\section*{The physical spectrum: conventions and result}

A photon counter behind a tunable filter records a rate that depends on the time and on the tuning of the filter. The Eberly--W\'odkiewicz physical spectrum is this rate divided by a constant of the apparatus. We derive it twice: by summing the beams that leave an etalon (route A), and by solving the master equation of a source that drives a cavity mode (route B).

The light occupies one spatial mode and one polarisation. Its positive-frequency part $E(t)$ is scaled so that $\langle E^\dagger E\rangle$ is the photon flux, and a component of angular frequency $\nu$ varies as $e^{-i\nu t}$. All bandwidths are taken to be small compared with the optical frequency, and frequency integrals run over the whole real line. The first-order correlation function is
\begin{equation}
G(t_1,t_2)=\langle E^\dagger(t_1)E(t_2)\rangle=G(t_2,t_1)^* .
\label{eq:G}
\end{equation}
The filter is centred on $\omega$ and has unit peak transmission. Its intensity transmission has half-width $\Gamma$ at half maximum, in angular frequency. It is empty until the light arrives at time $t_0$. The detector has efficiency $\eta$, fixed propagation delays are dropped, and $\hbar=1$.

We shall show that the counting rate is $R=\eta\,\Gamma S/2$, where the dimensionless physical spectrum is
\begin{equation}
S(t,\omega)=2\Gamma\int_{t_0}^{t}dt_1\int_{t_0}^{t}dt_2\,
e^{-(\Gamma-i\omega)(t-t_1)}\,e^{-(\Gamma+i\omega)(t-t_2)}\,G(t_1,t_2).
\label{eq:S}
\end{equation}

For stationary light $G(t_1,t_2)=C(t_1-t_2)$, and the Wiener--Khinchin theorem defines the spectrum $W$ through
\begin{equation}
C(\tau)=\int\frac{d\nu}{2\pi}\,W(\nu)\,e^{i\nu\tau}.
\label{eq:WK}
\end{equation}
With $t_0\to-\infty$, $S$ is then $W$ convolved with a Lorentzian of unit area:
\begin{equation}
S(\omega)=\int d\nu\,W(\nu)\,\frac{\Gamma/\pi}{\Gamma^2+(\omega-\nu)^2}.
\label{eq:stat}
\end{equation}

For free decay, a two-level emitter of frequency $\omega_0$ and population decay rate $\gamma$ is excited at $t_0=0$ and sends its photon into the beam. With the detuning $D=\omega-\omega_0$ and the abbreviations $\Gamma_\pm=\Gamma\pm\gamma/2$,
\begin{equation}
S(t,\omega)=2\Gamma\gamma\,
\frac{\bigl|e^{-\gamma t/2}-e^{-(\Gamma+iD)t}\bigr|^2}{D^2+\Gamma_-^2}.
\label{eq:decay}
\end{equation}
The factor $\gamma$ is the initial photon flux. If a fraction of the emission is collected, $G$ and $S$ are multiplied by that fraction. At $D=\Gamma_-=0$ the expression is read as its limit, $2\Gamma\gamma t^2e^{-\gamma t}$.

\section*{Route A: summing the beams of an etalon}

\subsection*{The transmitted field}

Take two identical lossless mirrors of intensity reflectivity $r$, with round-trip time $T$. A beam that passes straight through crosses both mirrors and acquires the amplitude factor $1-r$. Each additional round trip contributes two internal reflections, whose product we take to be $+r$, and a delay $T$. The optics is linear, so the Heisenberg field operators add like classical amplitudes:
\begin{equation}
E_{\rm out}(t)=(1-r)\sum_{m=0}^{\infty}r^m E(t-mT)+E_{\rm b}(t).
\label{eq:beams}
\end{equation}
Here $E_{\rm b}$ is linear in the annihilation operators of the field that falls on the back of the etalon. That field is in the vacuum state, so $E_{\rm b}$ gives zero when it acts on the state.

Let $\omega$ be the resonance nearest to the light, so that $e^{i\omega T}=1$, and define $\Gamma$ by $r=e^{-\Gamma T}$. For a component of frequency $\nu$ the sum is geometric and gives the transmission amplitude
\begin{equation}
\frac{1-r}{1-re^{i\nu T}}
=\frac{1-e^{-\Gamma T}}{1-e^{-[\Gamma+i(\omega-\nu)]T}}
\longrightarrow\frac{\Gamma}{\Gamma+i(\omega-\nu)} .
\label{eq:airy}
\end{equation}
The arrow is the limit $\Gamma T\to0$, $(\omega-\nu)T\to0$. The squared modulus of the limit has peak value one and half-width $\Gamma$, as our conventions require.

\subsection*{The counting rate}

Glauber's photodetection formula, for a broadband absorbing detector with instantaneous response, gives $R=\eta\langle E_{\rm out}^\dagger E_{\rm out}\rangle$. The product is normally ordered, so every term containing $E_{\rm b}$ vanishes. What remains is a double sum over round trips:
\begin{equation}
R=\eta(1-r)^2\sum_{m,k=0}^{\infty}
e^{-(\Gamma-i\omega)mT}\,e^{-(\Gamma+i\omega)kT}\,G(t-mT,\,t-kT).
\label{eq:sum}
\end{equation}
We have inserted the factors $e^{i\omega mT}$ and $e^{-i\omega kT}$, each equal to one. They cancel the optical oscillation of $G$, so that the summand contains the envelope $e^{-i\omega(t_1-t_2)}G(t_1,t_2)$ at the points $t_1=t-mT$ and $t_2=t-kT$.

Let this envelope be bounded and piecewise continuous, and take the limit in which $T$ is short compared with $1/\Gamma$, with the elapsed time $t-t_0$ and with the time scales of the envelope. Then $(1-r)/T\to\Gamma$, and \eqref{eq:sum} is a Riemann sum with cell area $T^2$. Since no light arrives before $t_0$, it tends to
\begin{equation}
R=\eta\Gamma^2\int_{t_0}^{t}dt_1\int_{t_0}^{t}dt_2\,
e^{-(\Gamma-i\omega)(t-t_1)}\,e^{-(\Gamma+i\omega)(t-t_2)}\,G(t_1,t_2).
\label{eq:RA}
\end{equation}
This is $\eta\Gamma S/2$ with $S$ given by \eqref{eq:S}. As the mean of an operator multiplied by its adjoint, $S$ is real and non-negative. It depends on the light that arrived up to time $t$ and on none that arrives later.

\subsection*{Stationary light}

Insert \eqref{eq:WK} into \eqref{eq:S} and let $t_0\to-\infty$. For each $\nu$ the two time integrals separate. The one over $t_2$ is
\begin{equation}
\int_{-\infty}^{t}dt_2\,e^{-(\Gamma+i\omega)(t-t_2)}e^{-i\nu t_2}
=\frac{e^{-i\nu t}}{\Gamma+i(\omega-\nu)},
\end{equation}
and the one over $t_1$ is its complex conjugate. Their product, $1/[\Gamma^2+(\omega-\nu)^2]$, is independent of $t$. Multiplying by $2\Gamma\,W(\nu)/2\pi$ and integrating over $\nu$ gives \eqref{eq:stat}.

\subsection*{Free decay}

In the Weisskopf--Wigner treatment, which takes the coupling to the continuum to be flat across the line, the emitter produces a one-photon wave packet
\begin{equation}
\phi(t)=\sqrt{\gamma}\,e^{-(\gamma/2+i\omega_0)t}\quad(t\ge0),
\end{equation}
with $\phi=0$ at earlier times. Acting on this state, $E(t)$ gives $\phi(t)$ times the vacuum, so $G(t_1,t_2)=\phi^*(t_1)\phi(t_2)$. The double integral in \eqref{eq:S} is therefore the squared modulus of
\begin{equation}
\int_0^t dt_2\,e^{-(\Gamma+i\omega)(t-t_2)}\phi(t_2)
=\sqrt{\gamma}\,e^{-i\omega_0t}\,
\frac{e^{-\gamma t/2}-e^{-(\Gamma+iD)t}}{\Gamma_-+iD}.
\end{equation}
Multiplying that squared modulus by $2\Gamma$ gives \eqref{eq:decay}.

For this wave packet the sum \eqref{eq:sum} can also be done at finite $T$. If $N$ is the integer part of $t/T$, the beams $m=0,\dots,N$ have arrived, and they form a geometric series:
\begin{equation}
R_T=\eta\gamma e^{-\gamma t}(1-r)^2
\left|\frac{1-z^{N+1}}{1-z}\right|^2,
\qquad z=e^{-(\Gamma_-+iD)T}.
\label{eq:finite}
\end{equation}

\section*{Route B: a source driving a cavity mode}

\subsection*{The master equation}

We now work in the Schr\"odinger picture and make the filter part of the quantum system. It is one mode of frequency $\omega$, with $[a,a^\dagger]=1$, which loses photons at rate $\Gamma$ through each of two mirrors. The source has finitely many levels and emits into the beam through an operator $c$, so that its photon flux is $\langle c^\dagger c\rangle$. Alone, it evolves under the time-independent Lindblad generator
\begin{equation}
\mathcal L=\mathcal L_0+\mathcal D[c],\qquad
\mathcal D[J]\rho=J\rho J^\dagger-\tfrac12\{J^\dagger J,\rho\},
\end{equation}
where $\mathcal L_0$ contains its Hamiltonian, any pumping and any other losses.

Let light travel from the source to the filter and not back. For Markovian reservoirs with vacuum inputs, in the rotating-wave approximation, the joint state obeys the Gardiner--Carmichael equation for cascaded systems,
\begin{equation}
\dot\rho=\mathcal L_0\rho-i[\omega a^\dagger a+H_c,\rho]
+\mathcal D[c+\sqrt\Gamma\,a]\rho+\mathcal D[\sqrt\Gamma\,a]\rho ,
\label{eq:casc}
\end{equation}
with $H_c=\tfrac{i}{2}\sqrt\Gamma\,(c^\dagger a-a^\dagger c)$. The first jump operator describes the light returned by the entrance mirror, and the second the light leaving the exit mirror. The detector registers a fraction $\eta$ of the jumps of the second kind, so
\begin{equation}
R=\eta\,\Gamma n,\qquad n=\mathrm{Tr}(a^\dagger a\rho).
\label{eq:RB}
\end{equation}

Expand the first dissipator and combine its cross terms with the commutator of $H_c$. The terms $c^\dagger a\rho$ and $\rho a^\dagger c$ cancel, leaving
\begin{equation}
\dot\rho=\mathcal L\rho-i\omega[a^\dagger a,\rho]+2\Gamma\,\mathcal D[a]\rho
-\sqrt\Gamma\,\bigl([a^\dagger,c\rho]+[\rho c^\dagger,a]\bigr).
\label{eq:me}
\end{equation}

\subsection*{A closed set of three equations}

Let $\mathrm{Tr}_f$ and $\mathrm{Tr}_s$ be the traces over filter and source. Define the source state $\rho_s=\mathrm{Tr}_f\rho$ and the source operator $X=\mathrm{Tr}_f(a\rho)$. Filter operators can be moved cyclically under $\mathrm{Tr}_f$, so for any joint operator $Y$ and filter operators $A$ and $B$ we have $\mathrm{Tr}_f(A[B,Y])=\mathrm{Tr}_f([A,B]Y)$. Apply this to \eqref{eq:me} with $A=1$, $a$ and $a^\dagger a$ in turn. With $[a,a^\dagger]=1$ and $[a^\dagger a,a^\dagger]=a^\dagger$ we obtain
\begin{equation}
\begin{aligned}
\dot\rho_s&=\mathcal L\rho_s,\\
\dot X&=(\mathcal L-\Gamma-i\omega)X-\sqrt\Gamma\,c\rho_s,\\
\dot n&=-2\Gamma n-2\sqrt\Gamma\,\mathrm{Re}\,\mathrm{Tr}_s(c^\dagger X).
\end{aligned}
\label{eq:three}
\end{equation}
The first line shows that the filter leaves the source undisturbed. The set closes without an expansion in the coupling and without a truncation of the photon number.

An empty filter has $X(t_0)=0$ and $n(t_0)=0$. The second line then integrates to
\begin{equation}
X(t_1)=-\sqrt\Gamma\int_{t_0}^{t_1}dt_2\,
e^{-(\Gamma+i\omega)(t_1-t_2)}\,e^{\mathcal L(t_1-t_2)}\bigl[c\rho_s(t_2)\bigr].
\end{equation}
For a Markovian source with vacuum input, the quantum regression theorem gives the correlation function of the emitted beam as
\begin{equation}
G(t_1,t_2)=\mathrm{Tr}_s\Bigl(c^\dagger e^{\mathcal L(t_1-t_2)}\bigl[c\rho_s(t_2)\bigr]\Bigr),
\qquad t_1\ge t_2 .
\label{eq:qrt}
\end{equation}
This is the combination that appears in $\mathrm{Tr}_s(c^\dagger X)$. Integrating the third line of \eqref{eq:three} therefore gives
\begin{equation}
n(t)=2\Gamma\,\mathrm{Re}\int_{t_0}^{t}dt_1\int_{t_0}^{t_1}dt_2\,
e^{-2\Gamma(t-t_1)-(\Gamma+i\omega)(t_1-t_2)}\,G(t_1,t_2).
\end{equation}
The exponent equals $-(\Gamma-i\omega)(t-t_1)-(\Gamma+i\omega)(t-t_2)$. By \eqref{eq:G}, exchanging $t_1$ and $t_2$ turns the integrand into its complex conjugate. Twice the real part of the integral over the triangle $t_2<t_1$ is thus the integral over the whole square. Comparison with \eqref{eq:S} shows that $n=S/2$, and \eqref{eq:RB} gives $R=\eta\Gamma S/2$ again. The physical spectrum is twice the mean number of photons stored in the symmetric filter.

\subsection*{Stationary light}

Let the source be in a state $\rho_0$ with $\mathcal L\rho_0=0$. The eigenvalues of a Lindblad generator have non-positive real parts, so $\Gamma+i\omega-\mathcal L$ is invertible and the transients of $X$ and $n$ die out. Setting $\dot X=0$ and $\dot n=0$ in \eqref{eq:three} gives
\begin{equation}
S=2\,\mathrm{Re}\,\mathrm{Tr}_s\bigl(c^\dagger(\Gamma+i\omega-\mathcal L)^{-1}[c\rho_0]\bigr)
=2\,\mathrm{Re}\int_0^\infty d\tau\,e^{-(\Gamma+i\omega)\tau}C(\tau).
\label{eq:res}
\end{equation}
The second form follows by writing the inverse as a Laplace integral and using \eqref{eq:qrt}. Each component $e^{i\nu\tau}$ of \eqref{eq:WK} contributes $2\Gamma/[\Gamma^2+(\omega-\nu)^2]$, which proves \eqref{eq:stat}. For monochromatic light of flux $F$ and frequency $\omega_0$ the rate is $\eta F\Gamma^2/(\Gamma^2+D^2)$. This identifies the loss rate per mirror with the half-width of the filter.

\subsection*{Free decay}

Take levels $|e\rangle$ and $|g\rangle$, with $\sigma=|g\rangle\langle e|$, $c=\sqrt\gamma\,\sigma$ and $\mathcal L_0\rho=-i\omega_0[\sigma^\dagger\sigma,\rho]$. The initial state $|e,0\rangle$ holds one excitation. Either jump in \eqref{eq:casc} leads to $|g,0\rangle$, which is stationary and contributes nothing to $n$. It suffices to follow the unnormalised state $u|e,0\rangle+v|g,1\rangle$ in which no jump has occurred. It evolves under the Hamiltonian minus $i/2$ times the sum of $J^\dagger J$ over the two jump operators:
\begin{equation}
H_{\rm eff}=(\omega_0-i\gamma/2)\,\sigma^\dagger\sigma
+(\omega-i\Gamma)\,a^\dagger a-i\sqrt{\gamma\Gamma}\,a^\dagger\sigma .
\end{equation}
The amplitudes obey
\begin{equation}
\frac{d}{dt}\begin{pmatrix}u\\v\end{pmatrix}
=-\begin{pmatrix}\gamma/2+i\omega_0&0\\ \sqrt{\gamma\Gamma}&\Gamma+i\omega\end{pmatrix}
\begin{pmatrix}u\\v\end{pmatrix}.
\end{equation}
The matrix is triangular, so its eigenvalues are its diagonal entries. The eigenvectors are $(1,q)$ and $(0,1)$, with $q=-\sqrt{\gamma\Gamma}/(\Gamma_-+iD)$. The initial vector $(1,0)$ is the first minus $q$ times the second, hence
\begin{equation}
v(t)=q\,e^{-i\omega_0t}\bigl[e^{-\gamma t/2}-e^{-(\Gamma+iD)t}\bigr].
\end{equation}
Then $S=2|v|^2$ is \eqref{eq:decay}; the case of equal eigenvalues follows by continuity. The two interfering terms are the two normal modes of the system, one decaying with the emitter and one with the filter.

\section*{Limiting forms}

\paragraph{Narrow and broad filters.} As $\Gamma\to0$ the Lorentzian in \eqref{eq:stat} tends to a delta function, and $S\to W$ for a bounded, continuous spectrum. The limit $t_0\to-\infty$ must be taken first. At fixed $t-t_0$, \eqref{eq:S} is bounded by $2\Gamma(t-t_0)^2\max|G|$, which vanishes with $\Gamma$. As $\Gamma\to\infty$, each factor $\Gamma e^{-\Gamma(t-t_j)}$ in \eqref{eq:RA} concentrates its unit area at $t_j=t$. Then $R\to\eta G(t,t)$ wherever $G$ is continuous, and the detector follows the incident flux.

\paragraph{Line shape during the decay.} Expanding the modulus in \eqref{eq:decay} gives
\begin{equation}
S=8\Gamma\gamma\,e^{-\Gamma_+t}\,
\frac{\sinh^2(\Gamma_-t/2)+\sin^2(Dt/2)}{\Gamma_-^2+D^2}.
\label{eq:shape}
\end{equation}
With $x=Dt/2$ and $y=|\Gamma_-|t/2$, the spectrum has half its resonant value where
\begin{equation}
x^2=y^2+\frac{2y^2}{\sinh^2y}\,\sin^2x .
\label{eq:half}
\end{equation}
The positive root gives the full width in ordinary frequency, $\Delta f=2x/(\pi t)$. As $y\to0$ the normalised line tends to $\sin^2x/x^2$, and the product $t\,\Delta f$ tends to 0.886: the elapsed time sets the width. As $y\to\infty$ the hyperbolic term dominates, and the line becomes a Lorentzian of half-width $|\Gamma_-|$. For $\Gamma<\gamma$ this is less than the natural half-width $\gamma/2$. The narrowing is paid for in signal, since at late times $S$ falls at the smaller of the rates $\gamma$ and $2\Gamma$. On resonance, setting the time derivative of \eqref{eq:decay} to zero places the maximum at $t_{\rm p}=\ln(2\Gamma/\gamma)/\Gamma_-$.

\paragraph{Counts summed over time.} The squared modulus in \eqref{eq:decay}, integrated over $t\ge0$, is
\begin{equation}
\frac1\gamma+\frac1{2\Gamma}-\frac{2\Gamma_+}{\Gamma_+^2+D^2}
=\frac{\Gamma_+(\Gamma_-^2+D^2)}{\gamma\Gamma\,(\Gamma_+^2+D^2)} .
\end{equation}
The probability of a count is therefore
\begin{equation}
P=\int_0^\infty R\,dt=\eta\,\frac{\Gamma\,\Gamma_+}{\Gamma_+^2+D^2}.
\label{eq:P}
\end{equation}
Here the half-widths of emitter and filter add. Stationary light with $C(\tau)=Fe^{i\omega_0\tau-\gamma|\tau|/2}$ gives the same shape, because \eqref{eq:res} yields $S=2F\Gamma_+/(\Gamma_+^2+D^2)$.

\section*{A model of sodium 3p decay}

We represent the decay of the sodium 3p level by a two-level emitter with an assumed lifetime $1/\gamma$ of 16 ns. The etalon has an assumed full width $\Gamma/\pi$ of 5 MHz. All numbers below belong to this model. The natural full width $\gamma/2\pi$ is 9.95 MHz, and the photon storage time $1/(2\Gamma)$ of the etalon is 31.8 ns. Equations \eqref{eq:shape} and \eqref{eq:half} give:

\begin{center}
\begin{tabular}{ccc}
$t$ (ns) & $S(t,\omega_0)$ & $\Delta f$ (MHz)\\
\hline
16 & 0.238 & 55.5\\
48 & 0.497 & 18.8\\
160 & 0.0448 & 6.61\\
320 & 3.45 × 10⁻⁴ & 5.00
\end{tabular}
\end{center}

The resonant signal peaks at 44.3 ns. In the last two rows the line is narrower than the natural line, and its width approaches $|\Gamma_-|/\pi$, which is 4.95 MHz. Counts summed over all times instead give the full width $\Gamma_+/\pi$, which is 14.9 MHz. On resonance the photon is transmitted with probability $P/\eta=\Gamma/\Gamma_+$, equal to 0.335.

Solving \eqref{eq:half} at every time gives the full width $\Delta f$ plotted here, for $1/\gamma=16$ ns and $\Gamma/\pi=5$ MHz. The width first follows $0.886/t$, set by the elapsed time alone, and then levels off at $|\Gamma_-|/\pi$. It falls below the width of the summed counts, and then below the natural width, only after the resonant signal has passed its peak at $t_{\rm p}$.

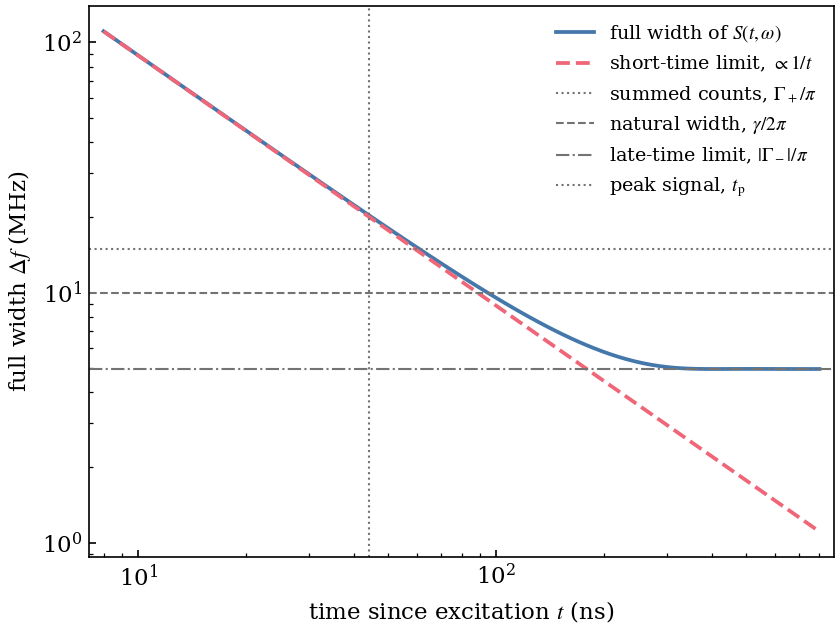

\section*{What each route assumes}

\paragraph{Both routes} take one spatial mode and polarisation, bandwidths small compared with the optical frequency, and a linear, lossless, symmetric filter whose tuning is fixed during a measurement. The filter starts empty, its back port sees vacuum, and no light returns to the source. The detector responds instantaneously, with an efficiency that is constant across the band.

\paragraph{Route A} assumes nothing about the dynamics of the source in deriving \eqref{eq:S}. The light may be in any quantum state whose correlation envelope is bounded and piecewise continuous. A model of the emitter enters when $G$ is specified, as in the Weisskopf--Wigner wave packet. The route uses Glauber's formula for the detector and obtains the Lorentzian filter as a limit, which for free decay means $\Gamma T$, $\gamma T$, $|D|T$ and $T/t$ all tending to zero. Equation \eqref{eq:finite} measures the effect of that limit. For an assumed free spectral range $1/T$ of 5 GHz, the model etalon has $r$ equal to 0.9969. On resonance at 16.1 ns, midway between two successive beam arrivals, the ratio $R_T/R$ is 1.008.

\paragraph{Route B} assumes a single filter mode from the start, so it contains no round-trip time and no neighbouring resonances. It requires a Markovian source with finitely many levels and a time-independent generator, the rotating-wave approximation and one-way coupling. Counts are identified with quantum jumps, and the regression theorem connects the result to $G$. In return the route supplies the joint state of source and filter. In free decay, for example, that state has no two-photon component, so $\langle a^{\dagger2}a^2\rangle=0$ at all times.

For a source that meets route B's premises and an etalon in the limit of short round-trip time, the two routes give the same counting rate, including its prefactor.